ALLOWED NUMBER OF READS UNDER PASS-GATE DISTURB

Result

A read of a NAND string applies the pass voltage V_read to the unselected word lines. An erased floating-gate cell on such a word line gains electrons, and its threshold voltage V_T rises from its initial value V_T0. After n reads, each with a pass pulse of duration t, the rise is

ΔV_T = S ln(1 + n t/τ).   (1)

A margin d, the largest permitted rise, is used up at

n* = (τ/t) [exp(d/S) − 1],   (2)

and the allowed number of reads is the whole number N_max = floor(n*). The time constant depends on the pass voltage as

τ = τ_r exp[−(V_read − V_T0 − U_r)/S].   (3)

Here S is the voltage over which the injection current changes by a factor e, and τ_r is the value of τ at a reference overdrive U_r. Overdrive means gate voltage minus threshold voltage. The number n counts reads of other word lines in the block, since these are the reads that put the pass voltage on the cell.

Premises

P1. The floating gate carries charge Q and has total capacitance C_T, of which C_G is the capacitance to the control gate. Both are constant. Channel, source, drain and body are at 0 V during the pulse, and neighbouring cells contribute no change of potential.

P2. The cell reaches threshold when the floating-gate potential V_F equals a fixed value V_on.

P3. Electrons tunnel from the channel to the floating gate. The magnitude I of this current depends on V_F as I = I_r exp[(V_F − V_r)/s], with constant I_r, V_r and s, over the range of V_F that occurs. No other current changes Q.

P4. Each pass pulse is rectangular, with height V_read and duration t. Between pulses, and during reads of the cell's own word line, Q stays constant.

P5. The constants in P1 to P3 do not change during the reads that are counted.

Proof

Step 1: the overdrive fixes the floating-gate potential. With control-gate voltage V_G, charge balance on the floating gate gives

V_F = (C_G V_G + Q)/C_T.

By P2, V_G = V_T when V_F = V_on, so

V_T = (C_T V_on − Q)/C_G.   (4)

Solving (4) for Q and inserting it into V_F gives

V_F = V_on + (C_G/C_T)(V_G − V_T).   (5)

The charge and the gate voltage therefore enter V_F through the overdrive V_G − V_T alone.

Step 2: the current in terms of the overdrive. Let U_r be the overdrive at which V_F = V_r. From (5), V_r = V_on + (C_G/C_T) U_r. Subtracting this from (5) and inserting the difference into P3 gives

I = I_r exp[(V_G − V_T − U_r)/S], with S = s C_T/C_G.   (6)

A rise of V_T and an equal fall of V_G thus reduce the current by the same factor. This is why a single S appears in both (1) and (3).

Step 3: the rate of threshold rise. Electrons carry negative charge, so dQ/dt = −I. Differentiating (4) gives dV_T/dt = I/C_G. Define τ_r = S C_G/I_r. During a pass pulse V_G = V_read, and (6) becomes

dV_T/dt = (S/τ_r) exp[(V_read − V_T − U_r)/S].

Write V_T = V_T0 + x, where x is the rise. The factor that does not contain x combines with τ_r to form the τ of (3):

dx/dt = (S/τ) exp(−x/S).   (7)

The initial rate is S/τ, and injection slows by the factor exp(−x/S) as the threshold rises.

Step 4: adding up the pulses. Let y = exp(x/S). By the chain rule and (7),

dy/dt = (y/S) dx/dt = (y/S)(S/τ)(1/y) = 1/τ.

Hence y grows at a constant rate during a pulse, and each pulse adds t/τ to it. By P4 it does not change between pulses. At the start x = 0 and y = 1, so after n pulses

y = 1 + n t/τ.

Taking the logarithm and multiplying by S gives (1). The pauses between reads do not enter; the accumulated pulse time n t does.

Step 5: the allowed number. The right side of (1) increases with n. The condition ΔV_T ≤ d is therefore equivalent to

1 + n t/τ ≤ exp(d/S),

which is n ≤ n* with n* from (2). Since n is a whole number, its largest permitted value is floor(n*). This completes the proof.

Consequences

Shift per read. By (1), read number k adds

δ_k = S ln{[1 + k t/τ]/[1 + (k − 1) t/τ]} = S ln[1 + 1/(τ/t + k − 1)].

This decreases with k, so the first read causes the largest shift. The product of the ratios in the first form telescopes to 1 + n t/τ, which recovers (1).

Comparison with a constant rate. If the initial rate S/τ persisted, the margin would be used up after n_c = (τ/t)(d/S) reads. The ratio is

n*/n_c = [exp(d/S) − 1]/(d/S).

It exceeds 1 for every d > 0, because exp(z) > 1 + z for z > 0.

Pass voltage and margin. At fixed V_T0, d and t, equations (2) and (3) give

∂ ln n*/∂V_read = −1/S.

Lowering the pass voltage by S multiplies n* by e. At fixed V_T0, V_read and t,

∂ ln n*/∂d = 1/{S [1 − exp(−d/S)]}.

This is larger than 1/S, so a small increase of the margin raises n* by more than an equal decrease of the pass voltage.

Which erased cell sets the limit. Let all erased cells share the same upper threshold limit V_lim and the same S, τ_r and U_r. Each cell then has its own margin d = V_lim − V_T0. Inserting this and (3) into (2) gives

n* = (τ_r/t) exp[(U_r − V_read)/S] [exp(V_lim/S) − exp(V_T0/S)].   (8)

The last bracket decreases as V_T0 increases. A cell with a lower initial threshold shifts faster at first, but its larger margin more than compensates. The erased cell with the highest V_T0 therefore sets the limit.

Counting reads per block. One read applies at most one pass pulse to a given cell. If the total number of reads in the block does not exceed N_max for the cell with the highest V_T0, every erased cell stays within its limit, whatever the order of the addresses.

Numerical illustration

Consider a model single-level block, fresh in the sense that no pass pulse has acted since its initial thresholds were set. It is read at a pass voltage of V_read = 5 V. The remaining parameters are assumed values of the model:

highest initial threshold of the erased cells: V_T0 = −1.2 V
upper threshold limit of the erased state: V_lim = −0.2 V
duration of the pass pulse per read: t = 0.05 ms
injection slope: S = 0.25 V
reference overdrive: U_r = 7 V
time constant at the reference overdrive: τ_r = 0.1 s

The exponential law P3 is assumed to hold for overdrives from 5.20 V, reached at the limit, to the reference value.

The margin is d = V_lim − V_T0 = 1 V, and the initial overdrive is V_read − V_T0 = 6.20 V. Equation (3) gives

τ = 2.45 s.

With exp(d/S) − 1 = 53.6, equation (2) gives, to three figures,

N_max = 2.63 × 10⁶ reads.

The accumulated pulse time at this point is n* t = 131 s. A constant initial rate would have used up the margin after n_c = 1.96 × 10⁵ reads, so the slowing of injection raises the allowed number by a factor of 13.4. At half of n*, equation (1) gives a rise of 0.831 V; the second half of the reads adds the remaining 0.169 V.

The plot below shows the threshold rise (1) against the number of reads for pass voltages of 5 V, 5.25 V and 5.50 V, with V_T0 = −1.2 V, t = 0.05 ms and the other model parameters as listed above. On the logarithmic axis each curve bends upward into a nearly straight line, along which equal factors in n add equal rises. Each increase of V_read by S = 0.25 V brings the crossing with the margin d to a number of reads smaller by the factor e.

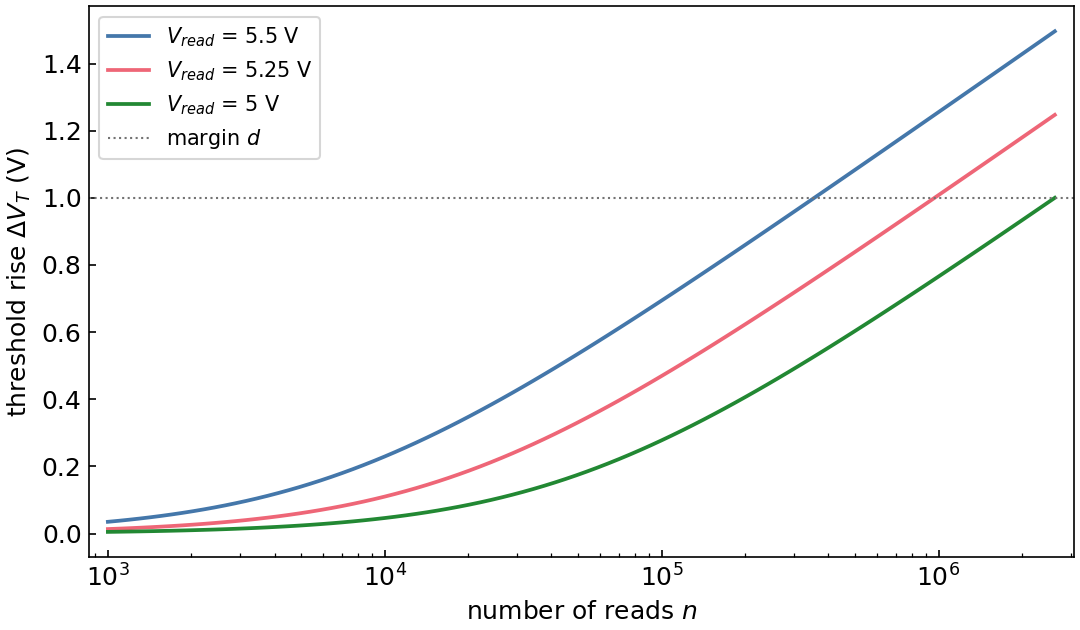

